\section*{Effective contact resistivity of metal spikes reaching the electron gas}

\subsection*{1. Premises and conventions}

A metal contact lies on the barrier above a two-dimensional electron gas in GaN. Metal spikes cross the barrier and end in the gas. The model rests on the following premises.

\begin{itemize}
\item The gas under the contact is a thin sheet of uniform sheet resistance $R_{\rm sk}$ in steady state. With potential $\varphi$, the sheet current density (current per length) is $\mathbf K=-\nabla\varphi/R_{\rm sk}$.
\item Current leaves the sheet through the spikes alone; the barrier between them carries none.
\item Spikes are ideal: circular, of radius $a$, perfectly conducting, without interface resistance. All share the potential of the contact metal, which is set to zero.
\item There are $N$ spikes per area. The cell of each spike, of area $1/N$, is replaced by a concentric disc of equal area and radius
\begin{equation}
b=\frac{1}{\sqrt{\pi N}},\qquad a\ll b .
\label{eq:b}
\end{equation}
\item The smooth potential defined below varies slowly from cell to cell, so that the current density it feeds to the metal is taken as constant within one cell.
\end{itemize}

The current $I$ of a spike counts as positive when it flows from the sheet into the metal. The mean current density into the metal is then $J=NI$.

\subsection*{2. Smooth potential and definition of $\rho_c$}

Split the potential as $\varphi=u+w$. The smooth part $u$ belongs to a sheet that loses the current density $J$ evenly over its area. The local part $w$ describes the spreading around the spike. Charge conservation for the smooth part reads $\nabla\cdot(-\nabla u/R_{\rm sk})=-J$, so
\begin{equation}
\nabla^2u=R_{\rm sk}J .
\label{eq:smooth}
\end{equation}
The split is fixed by requiring that $w$ have zero mean over each cell: $u$ and $\varphi$ then have the same cell mean.

The effective contact resistivity is the coefficient of the local law
\begin{equation}
J=\frac{u}{\rho_c},
\label{eq:def}
\end{equation}
with $u$ taken at the spike position. Inserted in (\ref{eq:smooth}), it gives the transmission-line equation
\begin{equation}
\nabla^2u=\frac{u}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_{\rm sk}}} .
\label{eq:tlm}
\end{equation}
The task is to find $u$ at the spike for a given $I$.

\subsection*{3. The cell problem}

Put the origin at the spike centre, and let a bar denote the average over the polar angle at fixed $r$. This average removes the part of the potential that is linear in position, so a lateral current through the cell does not enter.

\emph{Total potential.} No current leaves the sheet for $a<r<b$. The same current $I$ therefore crosses every circle inwards:
\begin{equation}
2\pi r\,\frac{1}{R_{\rm sk}}\frac{d\bar\varphi}{dr}=I .
\end{equation}
With $\bar\varphi(a)=0$, integration gives
\begin{equation}
\bar\varphi(r)=\frac{R_{\rm sk}I}{2\pi}\ln\frac ra .
\label{eq:phi}
\end{equation}

\emph{Smooth part.} For constant $J$, the regular angle-averaged solution of (\ref{eq:smooth}) is $\bar u=u_0+R_{\rm sk}Jr^2/4$, where $u_0=u(0)$. Since $J=I/(\pi b^2)$,
\begin{equation}
\bar u(r)=u_0+\frac{R_{\rm sk}I}{2\pi}\,\frac{r^2}{2b^2} .
\label{eq:u}
\end{equation}

\emph{Local part.} Subtraction gives, with a constant $C$ that absorbs $u_0$ and $\ln(b/a)$,
\begin{equation}
\bar w(r)=\frac{R_{\rm sk}I}{2\pi}\left[\ln\frac rb-\frac{r^2}{2b^2}+C\right].
\label{eq:w}
\end{equation}
Its slope is proportional to $1/r-r/b^2$ and vanishes at $r=b$. The local part thus carries no net current across the cell rim.

\emph{The constant.} For the cell means, (\ref{eq:phi}) and (\ref{eq:w}) are continued into $r<a$. The continuation changes the means by terms of order $(a/b)^2\ln(b/a)$, which vanish as $a/b\to0$. The two means needed are
\begin{equation}
\frac{2}{b^2}\int_0^b r\ln\frac rb\,dr=-\frac12,\qquad
\frac{2}{b^2}\int_0^b r\,\frac{r^2}{2b^2}\,dr=\frac14 .
\label{eq:means}
\end{equation}
Zero mean of $w$ requires $-\frac12-\frac14+C=0$, hence $C=\frac34$.

\emph{The spike potential.} At $r=a$ the sum $\bar u+\bar w$ is zero. The terms in $a^2/b^2$ cancel, and
\begin{equation}
u_0=\frac{R_{\rm sk}I}{2\pi}\left[\ln\frac ba-\frac34\right].
\end{equation}
Division by $J=NI$ gives the result:
\begin{equation}
\boxed{\;\rho_c=\frac{R_{\rm sk}}{2\pi N}\left[\ln\frac ba-\frac34\right]\;}
\label{eq:result}
\end{equation}
Below, $\Lambda=\ln(b/a)-\frac34$ denotes the bracket.

\subsection*{4. Which potential the constant belongs to}

The number beside the logarithm depends on the potential that is divided by $J$. Write each quotient as $R_{\rm sk}/(2\pi N)$ times a bracket.

\begin{itemize}
\item Rim potential $\bar\varphi(b)$: by (\ref{eq:phi}) the bracket is $\ln(b/a)$.
\item Cell mean of $\varphi$: by (\ref{eq:phi}) and (\ref{eq:means}) it is $\ln(b/a)-\frac12$.
\item Smooth potential at the spike, $u_0$: it is $\ln(b/a)-\frac34$.
\end{itemize}

The last two differ by $\frac14$, which is the mean of the curvature term in (\ref{eq:u}). The transmission-line equation (\ref{eq:tlm}) relates $\nabla^2u$ to $u$ at the same point, so it takes the third bracket.

\subsection*{5. Check by dissipated power}

The local part drives an inward sheet current
\begin{equation}
K_w(r)=\frac{I}{2\pi r}\left(1-\frac{r^2}{b^2}\right).
\end{equation}
Its dissipation in the cell is
\begin{equation}
P=R_{\rm sk}\int_a^bK_w^2\,2\pi r\,dr
=\frac{R_{\rm sk}I^2}{2\pi}\int_a^b\left(1-\frac{r^2}{b^2}\right)^2\frac{dr}{r} .
\end{equation}
The integral equals $\ln(b/a)-(1-a^2/b^2)+\frac14(1-a^4/b^4)$, which tends to $\ln(b/a)-\frac34$ for $a\ll b$. Hence $P=Iu_0$ in this limit.

This equality also follows from partial integration. Let $w$ stand for its angular average. With $\nabla^2w=-R_{\rm sk}J$ and zero slope at the rim,
\begin{equation}
\int|\nabla w|^2\,dA=-2\pi a\,w(a)w'(a)+R_{\rm sk}J\int w\,dA .
\end{equation}
For $a\ll b$ the last integral vanishes by the zero mean, $2\pi a\,w'(a)=R_{\rm sk}I$ and $w(a)=-u_0$. The right side is then $R_{\rm sk}Iu_0$, and division by $R_{\rm sk}$ gives $P=Iu_0$.

\subsection*{6. What slow variation demands}

From (\ref{eq:b}), (\ref{eq:tlm}) and (\ref{eq:result}),
\begin{equation}
\frac{b^2}{L_T^2}=\frac{R_{\rm sk}b^2}{\rho_c}=\frac{2}{\Lambda} .
\label{eq:slow}
\end{equation}
In one dimension (\ref{eq:tlm}) has the decaying solution $u\propto e^{-x/L_T}$. Over the cell spacing $d=1/\sqrt N=\sqrt\pi\,b$ its exponent changes by $d/L_T=\sqrt{2\pi/\Lambda}$. Slow variation from cell to cell therefore requires $d/L_T\ll1$, that is $\Lambda\gg2\pi$. It is fixed by $b/a$ and improves logarithmically as the spikes get thinner. Changing $R_{\rm sk}$ does not affect it.

The decay under the contact is now computed without this condition.

\subsection*{7. Decay across a square array}

Place the spikes on a square lattice of spacing $d=1/\sqrt N=\sqrt\pi\,b$, with columns at $x=nd$. Seek a potential that is even and periodic in $y$ and falls by the factor $e^{-s}$ from column to column, with $0<s<2\pi$. The spikes of column $n$ then draw $Ie^{-ns}$ each. For $a\ll d$ they act as point sinks; dipoles induced on them change the potential at their neighbours by relative order $a^2/d^2$ and are dropped.

Expand $\varphi=\sum_{m\ge0}f_m(x)\cos(2\pi my/d)$.

\emph{Mode $m=0$.} Between columns $f_0$ is linear, with column values $F_0e^{-ns}$. Its slope jumps by $R_{\rm sk}I/d$ at $x=0$:
\begin{equation}
\frac{F_0(e^{-s}-2+e^{s})}{d}=\frac{R_{\rm sk}I}{d}
\;\Rightarrow\;
F_0=\frac{R_{\rm sk}I}{2(\cosh s-1)} .
\end{equation}

\emph{Modes $m\ge1$.} Between columns $f_m''=q^2f_m$ with $q=2\pi m/d$. Let the column values be $F_me^{-ns}$. On the two sides of $x=0$,
\begin{align}
f_m&=F_m\frac{\sinh q(d-x)+e^{-s}\sinh qx}{\sinh qd}, & 0&<x<d,\\
f_m&=F_m\frac{\sinh q(d+x)-e^{s}\sinh qx}{\sinh qd}, & -d&<x<0 .
\end{align}
The slope jump is $-2qF_m(\cosh qd-\cosh s)/\sinh qd$. It must equal $2R_{\rm sk}I/d$, the cosine coefficient of the row of point sinks. Therefore
\begin{equation}
F_m=-\frac{R_{\rm sk}I}{2\pi m}\,\frac{\sinh2\pi m}{\cosh2\pi m-\cosh s} .
\end{equation}

\emph{Spike condition.} Set $\varphi=0$ at $x=0$, $y=a$. Evenness in $y$ leaves no linear term there, so this point gives the angular average up to order $a^2/d^2$. Split the last fraction into $1$ and a remainder. The first piece is summed with
\begin{equation}
\sum_{m\ge1}\frac{\cos m\theta}{m}=-\ln\left(2\sin\frac\theta2\right),\qquad \theta=\frac{2\pi a}{d},
\end{equation}
which tends to $\ln[d/(2\pi a)]$ for $a\ll d$. In the remainder, which converges exponentially, the cosine is set to 1. The result is
\begin{equation}
\frac{\pi}{\cosh s-1}=\ln\frac{d}{2\pi a}+S(s),\quad
S(s)=\sum_{m\ge1}\frac1m\left[\frac{\sinh2\pi m}{\cosh2\pi m-\cosh s}-1\right].
\label{eq:exact}
\end{equation}
On $0<s<2\pi$ the left side falls from infinity to a finite value and the right side rises to infinity, so there is one root.

\emph{Slow limit.} For small $s$, $1/[2(\cosh s-1)]=1/s^2-1/12+O(s^2)$. Comparison with $s=d/L_T$, that is $\rho_c=R_{\rm sk}/(Ns^2)$, turns (\ref{eq:exact}) into
\begin{equation}
\rho_c\to\frac{R_{\rm sk}}{2\pi N}\left[\ln\frac ba-\ln(2\sqrt\pi)+\frac\pi6+S(0)\right].
\end{equation}
The terms after $\ln(b/a)$ add up to $-0.738$. The circular cell replaces this number by $-\frac34$.

\subsection*{8. Numerical illustration: TiN spikes}

Take $10$ TiN spikes per $\mu\mathrm m^2$, each of radius $5$~nm. The spikes are modelled as ideal, and the sheet resistance under the contact is an assumed $R_{\rm sk}=400~\Omega$ per square. The results are those of this model.

\begin{enumerate}
\item Cell radius: $b=178$~nm, so $b/a=35.7$ and $\ln(b/a)=3.57$.
\item Bracket: $\Lambda=2.82$.
\item Contact resistivity from (\ref{eq:result}):
\begin{equation}
\rho_c=18.0~\Omega\,\mu\mathrm m^2 .
\end{equation}
\item Transfer length: $L_T=212$~nm, shorter than the lattice spacing $d=316$~nm.

\end{enumerate}

The ratio $d/L_T$ is not small compared with 1, so the decay is checked with (\ref{eq:exact}). The smooth description gives $s=d/L_T=1.491$; the square array gives $s=1.501$. The two decay constants differ by 0.66\,\%. Read back through $\rho_c=R_{\rm sk}/(Ns^2)$, the array value corresponds to $17.7~\Omega\,\mu\mathrm m^2$, which differs from the value of (\ref{eq:result}) by 1.3\,\%.

The curve of the square array stays closest to the line for $u_0$ and separates from it slightly as the spikes get thicker. Plotted against the spike radius $a$ are the three potentials of Section 4, each divided by $J$, and the array value $R_{\rm sk}/(Ns^2)$ with $s$ from (\ref{eq:exact}). The spike density is held at 10 per $\mu\mathrm m^2$ and the sheet resistance at $R_{\rm sk}=400~\Omega$ per square.

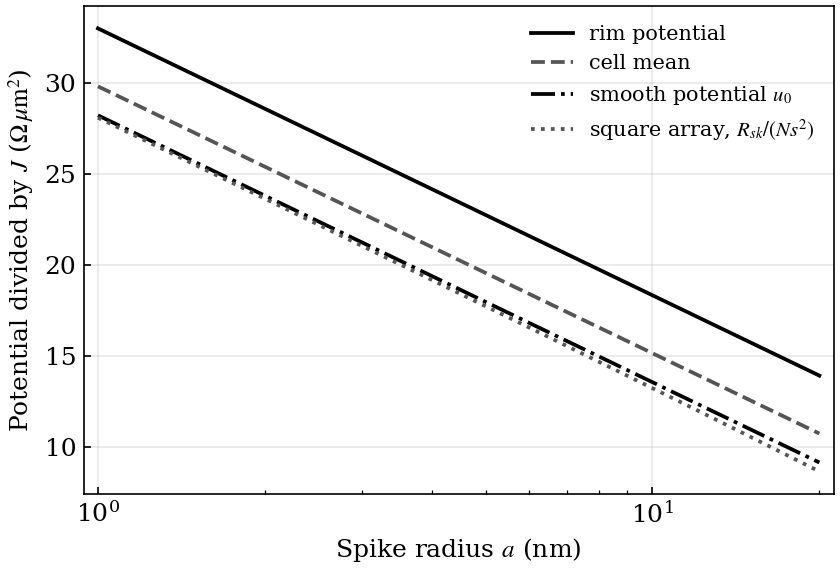

